\section{Translational sum rule for the metric and the atomic diagonal correction}

\subsection{Definitions and statement}

Consider $N$ electrons of mass $m_e$ at laboratory positions $\mathbf r_i$ and point nuclei of mass $M_A$ and charge $Z_Ae$ at positions $\mathbf R_A$, without external fields. The nonrelativistic Hamiltonian is
\begin{equation}
H=-\sum_A\frac{\hbar^2}{2M_A}\nabla_A^2+H_{\rm el},\qquad
H_{\rm el}=T_{\rm el}+V,\qquad
T_{\rm el}=\sum_i\frac{\mathbf p_i^2}{2m_e},
\end{equation}
where $\mathbf p_i=-i\hbar\nabla_i$ and $V$ is the Coulomb energy of all pairs of particles. The total electronic momentum is $\mathbf P=\sum_i\mathbf p_i$. Greek indices denote Cartesian components, and $\partial_{A\alpha}=\partial/\partial R_{A\alpha}$ is taken at fixed laboratory positions of the electrons. Brackets stand for integration over electronic positions and summation over spins.

The Born--Huang expansion writes the full wave function as $\Psi=\sum_k\chi_k(R)\,\phi_k(r;R)$, with $H_{\rm el}\phi_k=E_k\phi_k$, and the derivative couplings are $d^{A\alpha}_{kl}=\langle\phi_k|\partial_{A\alpha}\phi_l\rangle$. We single out one bound state $\phi_0$, which need not be the ground state, and write $\langle O\rangle$ for its expectation values. This state is taken to be real, normalised and differentiable in norm with respect to $R$, and its level is separated from the rest of the spectrum. For a molecule the level is nondegenerate. For an atom or atomic ion it may be degenerate, with a basis to be fixed in each derivation.

When $H\Psi$ is projected on $\phi_0$, the operator that acts on $\chi_0$ is
\begin{equation}
E_0-\sum_{A,\alpha}\frac{\hbar^2}{2M_A}
\left(\partial_{A\alpha}^2+2d^{A\alpha}_{00}\,\partial_{A\alpha}
+\langle\phi_0|\partial_{A\alpha}^2\phi_0\rangle\right).
\label{eq:sr-diag}
\end{equation}
For a real state, differentiating the normalisation gives $d^{A\alpha}_{00}=0$, and differentiating again gives $\langle\phi_0|\partial_{A\alpha}^2\phi_0\rangle=-\|\partial_{A\alpha}\phi_0\|^2$. We define the metric by
\begin{equation}
g^{AB}_{\alpha\beta}={\rm Re}\,\langle\partial_{A\alpha}\phi_0|Q|\partial_{B\beta}\phi_0\rangle,
\qquad Q=1-|\phi_0\rangle\langle\phi_0| .
\label{eq:sr-metric}
\end{equation}
The potential in Eq.~\eqref{eq:sr-diag} is then $E_0+\Delta E$, with the diagonal correction
\begin{equation}
\Delta E=\sum_A\frac{\hbar^2}{2M_A}\sum_\alpha g^{AA}_{\alpha\alpha}.
\label{eq:sr-dboc}
\end{equation}

The sum rule to be proved is
\begin{equation}
G_{\alpha\beta}\equiv\sum_{A,B}g^{AB}_{\alpha\beta}
=\frac{\langle P_\alpha P_\beta\rangle}{\hbar^2},
\label{eq:sr-rule}
\end{equation}
and in particular $\sum_{AB}g^{AB}_{xx}=\langle P_x^2\rangle/\hbar^2$. For an atom with nuclear mass $M$ it implies
\begin{equation}
\Delta E=\frac{\langle\mathbf P^2\rangle}{2M}
=\frac{m_e}{M}\langle T_{\rm el}\rangle
+\frac1M\sum_{i<j}\langle\mathbf p_i\cdot\mathbf p_j\rangle .
\label{eq:sr-atom}
\end{equation}
For a one-electron ion of nuclear charge $Ze$ and principal quantum number $n$, whose clamped-nucleus energy is $E_0=-Z^2E_{\rm h}/(2n^2)$, this becomes
\begin{equation}
\Delta E=\frac{m_e}{M}\,\frac{Z^2}{2n^2}\,E_{\rm h}.
\label{eq:sr-ion}
\end{equation}
The Bohr radius $a_0=4\pi\varepsilon_0\hbar^2/(m_ee^2)$ and the hartree $E_{\rm h}=\hbar^2/(m_ea_0^2)$ are defined with the electron mass $m_e$.

\subsection{First derivation: overlap of translated states}

Displace every nucleus by the same vector $\mathbf s$, call the new configuration $R+\mathbf s$, and form the overlap
\begin{equation}
S(\mathbf s)=\langle\phi_0(R)|\phi_0(R+\mathbf s)\rangle .
\end{equation}
Both states are normalised, so $1-|S|^2=\|Q\phi_0(R+\mathbf s)\|^2$, with $Q$ taken at $R$. Since $Q\phi_0(R)=0$, expansion in the displacement gives
\begin{equation}
Q\phi_0(R+\mathbf s)=\sum_\alpha s_\alpha\sum_AQ\,\partial_{A\alpha}\phi_0+o(s),
\end{equation}
where $s=|\mathbf s|$. By Eq.~\eqref{eq:sr-metric} the squared norm of this vector is
\begin{equation}
1-|S(\mathbf s)|^2=\sum_{\alpha,\beta}G_{\alpha\beta}\,s_\alpha s_\beta+o(s^2).
\label{eq:sr-geom}
\end{equation}

The potential is unchanged when all electrons and all nuclei are shifted together. Hence $\phi_0(\mathbf r_1-\mathbf s,\dots,\mathbf r_N-\mathbf s;R)$ is a real normalised eigenfunction of $H_{\rm el}(R+\mathbf s)$ with energy $E_0(R)$. For a nondegenerate level it equals $\phi_0(r;R+\mathbf s)$ up to a sign, and continuity at $\mathbf s=0$ fixes the sign:
\begin{equation}
\phi_0(\mathbf r_1,\dots,\mathbf r_N;R+\mathbf s)
=\phi_0(\mathbf r_1-\mathbf s,\dots,\mathbf r_N-\mathbf s;R).
\label{eq:sr-shift}
\end{equation}
For a degenerate atomic level we adopt Eq.~\eqref{eq:sr-shift} as the choice of basis, so that each state is carried rigidly with the nucleus.

Pass to the momentum representation, with the Fourier kernel $(2\pi\hbar)^{-3N/2}\exp(-i\sum_j\mathbf p_j\cdot\mathbf r_j/\hbar)$. The shift in Eq.~\eqref{eq:sr-shift} multiplies the transform $\tilde\phi_0$ by $\exp(-i\mathbf s\cdot\mathbf P/\hbar)$. With the spin-summed momentum density $w=\sum_{\rm spins}|\tilde\phi_0|^2$, Parseval's theorem gives
\begin{equation}
S(\mathbf s)=\int d^{3N}p\;w(\mathbf p_1,\dots,\mathbf p_N)\,
e^{-i\mathbf s\cdot\mathbf P/\hbar}.
\label{eq:sr-char}
\end{equation}
The overlap is thus the characteristic function of the distribution of total electronic momentum. The second moments of this distribution are finite, because $\mathbf P^2\le N\sum_i\mathbf p_i^2$ and a bound state has finite kinetic energy. Expanding to second order and taking the squared modulus, we obtain
\begin{equation}
1-|S(\mathbf s)|^2=\frac{1}{\hbar^2}\sum_{\alpha,\beta}
\left(\langle P_\alpha P_\beta\rangle-\langle P_\alpha\rangle\langle P_\beta\rangle\right)
s_\alpha s_\beta+o(s^2).
\label{eq:sr-cov}
\end{equation}
For a real state, reversing all momenta turns $\tilde\phi_0$ into its complex conjugate, so $w$ is even and $\langle\mathbf P\rangle=0$. The quadratic forms in Eqs.~\eqref{eq:sr-geom} and \eqref{eq:sr-cov} agree for every direction of $\mathbf s$, and both have symmetric coefficients. Their coefficients are therefore equal, which proves Eq.~\eqref{eq:sr-rule}.

For an atom the double sum over nuclei has a single term, so Eq.~\eqref{eq:sr-dboc} reads $\Delta E=(\hbar^2/2M)\sum_\alpha G_{\alpha\alpha}=\langle\mathbf P^2\rangle/(2M)$. The operator identity
\begin{equation}
\mathbf P^2=2m_eT_{\rm el}+2\sum_{i<j}\mathbf p_i\cdot\mathbf p_j
\label{eq:sr-square}
\end{equation}
then gives Eq.~\eqref{eq:sr-atom}.

The kinetic energy follows from a dilation. With the nucleus at the origin, the normalised function $\lambda^{3N/2}\phi_0(\lambda\mathbf r_1,\dots,\lambda\mathbf r_N)$ has the mean energy $\lambda^2\langle T_{\rm el}\rangle+\lambda\langle V\rangle$. This is stationary at $\lambda=1$, where the function is an eigenstate. Hence $2\langle T_{\rm el}\rangle+\langle V\rangle=0$, or $\langle T_{\rm el}\rangle=-E_0$. For one electron the pair sum is empty, and $\Delta E=-(m_e/M)E_0$ is Eq.~\eqref{eq:sr-ion}.

For the $1s$ state, $\phi_0=(Z^3/\pi a_0^3)^{1/2}\exp(-Z|\mathbf r-\mathbf R|/a_0)$, the overlap can be found in closed form. Let $r_a$ and $r_b$ be the distances of the electron from the two nuclear positions, and put $\xi=(r_a+r_b)/s$, $\eta=(r_a-r_b)/s$ and $\rho=Zs/a_0$. After integration over the azimuth the volume element is $2\pi(s/2)^3(\xi^2-\eta^2)\,d\xi\,d\eta$, so that
\begin{equation}
S=\frac{\rho^3}{4}\int_1^\infty\! d\xi\int_{-1}^{1}\!d\eta\,(\xi^2-\eta^2)\,e^{-\rho\xi}
=e^{-\rho}\left(1+\rho+\frac{\rho^2}{3}\right).
\end{equation}
Thus $1-S^2=\rho^2/3+o(\rho^2)$, and Eq.~\eqref{eq:sr-geom} gives
\begin{equation}
g_{\alpha\beta}=\frac{Z^2}{3a_0^2}\,\delta_{\alpha\beta}.
\label{eq:sr-1s}
\end{equation}
Its trace, multiplied by $\hbar^2/(2M)$, is Eq.~\eqref{eq:sr-ion} for $n=1$.

The scaled displacement $\rho$ is the only variable on which the $1s$ overlap depends, so the plot of $1-S^2$ against $\rho$ holds for every $Z$. At small $\rho$ the exact curve follows the metric term $g_{xx}s^2=\rho^2/3$, a line of slope 2 on the logarithmic axes. This term is too large by 27 per cent at $\rho=1$, and at larger displacements the exact curve levels off at 1 as the two states become orthogonal.

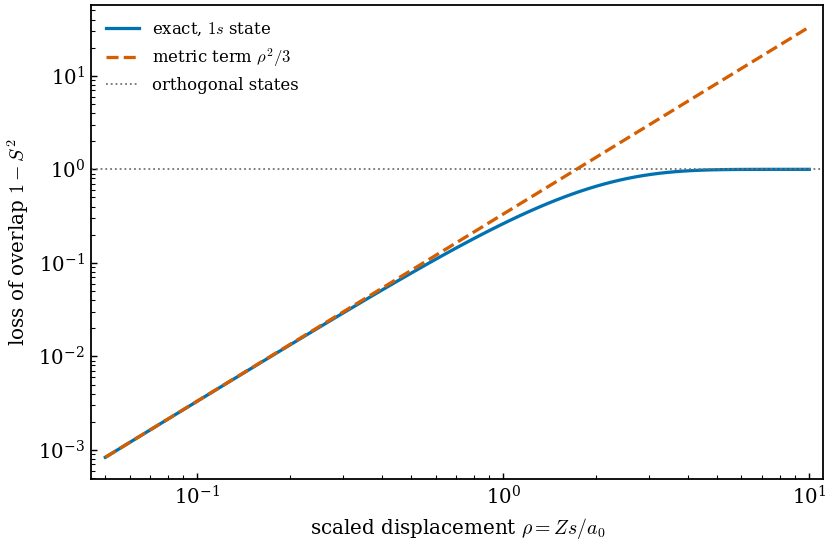

\subsection{Second derivation: force balance and a sum over states}

Work at one fixed geometry, with a complete set of electronic eigenstates. Sums over $k$ include integration over the continuum, and $O_{k0}=\langle\phi_k|O|\phi_0\rangle$. Since $T_{\rm el}$ does not depend on $R$, differentiation of the eigenvalue equation gives
\begin{equation}
(H_{\rm el}-E_0)\,\partial_{A\alpha}\phi_0
=-(\partial_{A\alpha}V-\partial_{A\alpha}E_0)\,\phi_0 .
\end{equation}
Projection on a state of different energy yields the off-diagonal Hellmann--Feynman relation
\begin{equation}
d^{A\alpha}_{k0}=\frac{(\partial_{A\alpha}V)_{k0}}{E_0-E_k},\qquad E_k\ne E_0 .
\label{eq:sr-hf}
\end{equation}
For a degenerate atomic level we choose the basis so that the couplings between $\phi_0$ and its partners in the level vanish. Inserting $Q=\sum_{k\ne0}|\phi_k\rangle\langle\phi_k|$ in Eq.~\eqref{eq:sr-metric} then gives
\begin{equation}
g^{AB}_{\alpha\beta}={\rm Re}\sum_{E_k\ne E_0}
\frac{(\partial_{A\alpha}V)_{k0}^{*}\,(\partial_{B\beta}V)_{k0}}{(E_k-E_0)^2}.
\label{eq:sr-sos}
\end{equation}

Each pair term of $V$ depends on the difference of two positions, so its gradients with respect to those positions cancel. Summation over all pairs gives the force balance
\begin{equation}
\sum_A\partial_{A\alpha}V=-\sum_i\frac{\partial V}{\partial r_{i\alpha}}\equiv F_\alpha ,
\label{eq:sr-force}
\end{equation}
where $\mathbf F$ is the total force on the electrons. With $X_\alpha=\sum_ir_{i\alpha}$, the canonical commutation relations give $F_\alpha=(i/\hbar)[H_{\rm el},P_\alpha]$ and $P_\alpha=(im_e/\hbar)[H_{\rm el},X_\alpha]$. The matrix elements of these two identities are
\begin{equation}
(F_\alpha)_{k0}=\frac{i}{\hbar}(E_k-E_0)(P_\alpha)_{k0},\qquad
(P_\alpha)_{k0}=\frac{im_e}{\hbar}(E_k-E_0)(X_\alpha)_{k0}.
\label{eq:sr-comm}
\end{equation}
Summing Eq.~\eqref{eq:sr-sos} over $A$ and $B$ replaces the two potential derivatives by $F_\alpha$ and $F_\beta$. The first relation in Eq.~\eqref{eq:sr-comm} then cancels the energy denominators:
\begin{equation}
G_{\alpha\beta}=\frac{1}{\hbar^2}\,{\rm Re}\sum_{E_k\ne E_0}(P_\alpha)_{k0}^{*}\,(P_\beta)_{k0}.
\label{eq:sr-psum}
\end{equation}
By the second relation, $(P_\alpha)_{k0}=0$ whenever $E_k=E_0$, including $k=0$. The restriction on the sum can therefore be dropped, and closure gives $G_{\alpha\beta}={\rm Re}\,\langle P_\alpha P_\beta\rangle/\hbar^2$. The components of $\mathbf P$ are commuting Hermitian operators, so this expectation value is real and Eq.~\eqref{eq:sr-rule} follows.

For a single nucleus, Eqs.~\eqref{eq:sr-dboc} and \eqref{eq:sr-psum} give $\Delta E=\sum_{k,\alpha}|(P_\alpha)_{k0}|^2/(2M)=\langle\mathbf P^2\rangle/(2M)$. Separating the terms $i=j$ and $i\ne j$ of $\mathbf P^2=\sum_{i,j}\mathbf p_i\cdot\mathbf p_j$ yields Eq.~\eqref{eq:sr-atom}. To find the kinetic energy, treat $m_e$ as a parameter. Because $T_{\rm el}$ is proportional to $1/m_e$ and $V$ does not contain $m_e$, the Hellmann--Feynman theorem gives
\begin{equation}
\langle T_{\rm el}\rangle=-m_e\frac{\partial E_0}{\partial m_e}.
\end{equation}
All states of a one-electron level share the energy $-Z^2E_{\rm h}/(2n^2)$, which is proportional to $m_e$ through $E_{\rm h}$. Each of them therefore has $\langle T_{\rm el}\rangle=Z^2E_{\rm h}/(2n^2)$, and Eq.~\eqref{eq:sr-ion} follows.

The spectral sum can also be evaluated without closure. Define the oscillator strengths $f_k=2m_e(E_k-E_0)|(X_x)_{k0}|^2/\hbar^2$. Equations~\eqref{eq:sr-comm} and \eqref{eq:sr-psum} express the summed metric as their first energy moment,
\begin{equation}
G_{xx}=\frac{m_e}{2\hbar^2}\sum_k(E_k-E_0)\,f_k .
\label{eq:sr-moment}
\end{equation}
The operator $X_x$ connects the $1s$ state to bound $p$ states of energy $-Z^2E_{\rm h}/(2\nu^2)$, with $\nu=2,3,\dots$, and to continuum $p$ states of energy $Z^2E_{\rm h}\kappa^2/2$, with $\kappa>0$. The well-known oscillator strengths of the Lyman series and its continuum are
\begin{equation}
f_\nu=\frac{2^8\nu^5(\nu-1)^{2\nu-4}}{3(\nu+1)^{2\nu+4}},\qquad
\frac{df}{d\kappa}=\frac{2^8\kappa\,\exp[-(4/\kappa)\arctan\kappa]}
{3(1+\kappa^2)^4\,(1-e^{-2\pi/\kappa})}.
\end{equation}
Equation~\eqref{eq:sr-moment} becomes $g_{xx}=Z^2(\sigma_{\rm b}+\sigma_{\rm c})/(4a_0^2)$, and numerical evaluation of the bound and continuum parts gives
\begin{equation}
\begin{aligned}
\sigma_{\rm b}&=\sum_{\nu=2}^\infty\left(1-\frac1{\nu^2}\right)f_\nu=0.4494,\\
\sigma_{\rm c}&=\int_0^\infty(1+\kappa^2)\,\frac{df}{d\kappa}\,d\kappa=0.8840.
\end{aligned}
\end{equation}
Their sum, 1.3333, equals $4/3$ to the figures shown and reproduces Eq.~\eqref{eq:sr-1s}.

\subsection{The hydrogen ground state}

For hydrogen $1s$ we set $Z=n=1$ and take $M$ to be the proton mass, so that $M/m_e=1836.15$. The metric is $g_{xx}=1.19$~\AA$^{-2}$, and the diagonal correction is
\begin{equation}
\Delta E=\frac{m_e}{2M}E_{\rm h}=7.410\ {\rm meV},\qquad
\frac{\Delta E}{hc}=59.76\ {\rm cm}^{-1}.
\end{equation}
Separating the centre of mass in the two-body problem replaces $m_e$ in $E_{\rm h}$ by the reduced mass $m_eM/(M+m_e)$. The level of a one-electron ion at rest therefore lies above $E_0$ by
\begin{equation}
\delta=\frac{Z^2E_{\rm h}}{2n^2}\,\frac{m_e}{M+m_e}=\frac{\Delta E}{1+m_e/M}.
\end{equation}
Equation~\eqref{eq:sr-ion} is thus the term of first order in $m_e/M$ of this shift. For hydrogen $1s$, $\delta/hc=59.73$~cm$^{-1}$, and the diagonal correction exceeds it by 0.033~cm$^{-1}$.

\subsection{What each route assumes}

Both routes use an isolated nonrelativistic system, a bound level separated from the rest of the spectrum, and nuclear derivatives taken at fixed laboratory positions of the electrons. Both rest on the dependence of $V$ on coordinate differences, which enters the first through the finite shift~\eqref{eq:sr-shift} and the second through the force balance~\eqref{eq:sr-force}. Neither uses the Coulomb form of the interaction to obtain Eqs.~\eqref{eq:sr-rule} and \eqref{eq:sr-atom}, and neither expands in the mass ratio.

The first route works with the single state $\phi_0$ along a family of displaced geometries. It requires differentiability in norm and finite second moments of $\mathbf P$, but no other eigenstate and no derivative of the potential. It uses the reality of $\phi_0$ to remove $\langle\mathbf P\rangle$ from Eq.~\eqref{eq:sr-cov}. Its step to Eq.~\eqref{eq:sr-ion} uses the homogeneity of the Coulomb potential, of degree $-1$, together with the value of $E_0$.

The second route works with the whole spectrum at one geometry. It requires the existence of the force, momentum and dipole matrix elements in Eq.~\eqref{eq:sr-comm}, and a potential that commutes with the electronic positions. It also requires completeness, continuum included: the bound states supply 33.7 per cent of the $1s$ metric. It makes no use of the reality of $\phi_0$, since Eq.~\eqref{eq:sr-comm} itself gives $\langle\mathbf P\rangle=0$, and so it extends the sum rule to complex bound states. Its step to Eq.~\eqref{eq:sr-ion} uses the proportionality of the hydrogenic energies to $m_e$.

For a degenerate atomic level the first route assumes rigid transport, and the second assumes vanishing couplings within the level. Rigid transport gives $d^{\alpha}_{k0}=-(i/\hbar)(P_\alpha)_{k0}$, which vanishes within the level by Eq.~\eqref{eq:sr-comm}, so the first choice satisfies the second. Some such condition is necessary. If two rigidly carried real partners are mixed as $\phi_0\cos\theta+\phi_1\sin\theta$, with an angle $\theta$ that depends on the nuclear position, the derivative acquires a component within the level. This component is orthogonal to the rigid part, and $g_{xx}$ exceeds $\langle P_x^2\rangle/\hbar^2$ of the mixed state by $(\partial\theta/\partial R_x)^2$.

In both routes the passage from Eq.~\eqref{eq:sr-rule} to Eq.~\eqref{eq:sr-atom} assumes a single nucleus, because the sum rule contains the blocks $A\ne B$ and Eq.~\eqref{eq:sr-dboc} does not. For several nuclei, the Cauchy--Schwarz inequality applied to the vectors $Q\,\partial_{A\alpha}\phi_0$ gives $G_{\alpha\alpha}\le(\sum_BM_B)\sum_Ag^{AA}_{\alpha\alpha}/M_A$. The sum rule then yields the lower bound
\begin{equation}
\Delta E\ge\frac{\langle\mathbf P^2\rangle}{2\sum_AM_A},
\end{equation}
which is an equality for an atom.